# Choosing a coupling that empties an atom

An electron starts on an atom attached to the end of a half-infinite chain. Which coupling $V$ makes it leave quickly and stay away? Take independent electrons and equal site energies, with chain couplings alternating between $t_1=2.45$ eV (first, at the end) and $t_2=3.00$ eV.

**Step 1: energies become oscillations.** Levels come in pairs $\pm E$, so each pair adds a term $\cos(Et/\hbar)$ to the atom's amplitude. The chain's bands cover $|E|$ from 0.55 to 5.45 eV. Their many cosines drift out of step and cancel. A bound pair outside the bands has a single frequency and never fades.

**Step 2: coupling decides whether a bound pair exists.** The weak first link leaves the chain with a midgap end state. A weakly coupled atom splits with it into two gap levels, which survive while $V^2<t_2(t_2-t_1)$, or $V<1.28$ eV. A strongly coupled atom forms a molecule with the end site, whose levels lie beyond the bands once $V^2>t_2(t_2+t_1)$, or $V>4.04$ eV.

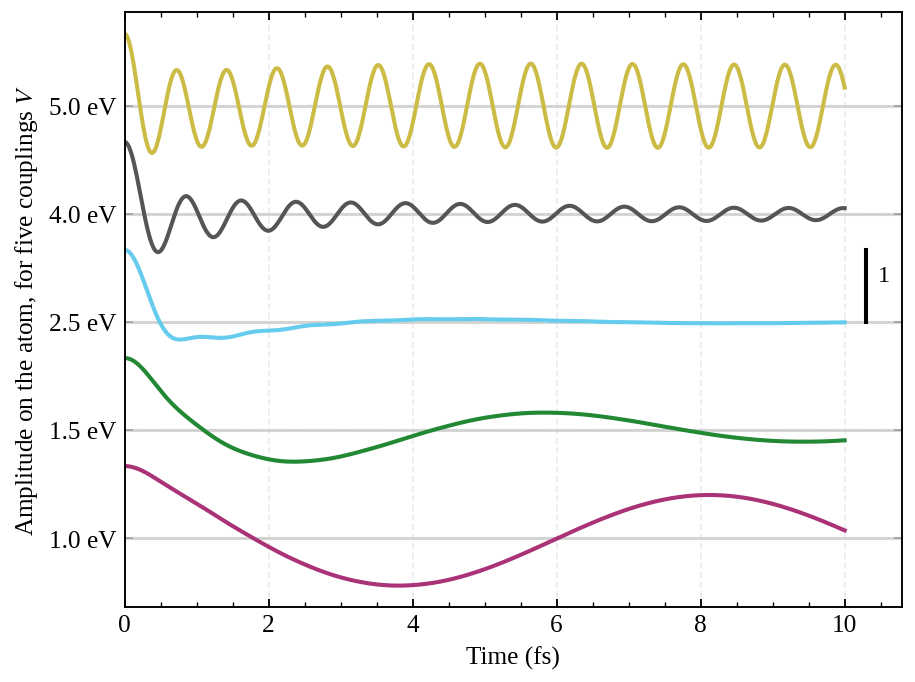

**Step 3: check the survivors.** Ten periods of the yellow curve take about 7.0 fs, so $E=h/T\approx4.14/0.70\approx5.9$ eV, above the bands. On the magenta curve, double the time from trough to next crest: the same formula gives about 0.5 eV, inside the gap.

**Step 4: compare the three that fade.** Green and dark grey lie just inside the two thresholds. Much of their weight crowds near a band edge, where the frequencies are nearly equal and cancel slowly. Hence green's long swell and grey's persistent ripple, whose period matches the outer edge at 5.45 eV.

**The choice.** Of these five, take $V=2.5$ eV, far from both thresholds. After 3 fs its amplitude stays within about 0.05 of its line, a probability below 0.3%. Raising $V$ further steepens the first drop, since the amplitude begins as $1-V^2t^2/2\hbar^2$, but the dark grey and yellow curves show the price: the electron keeps coming back.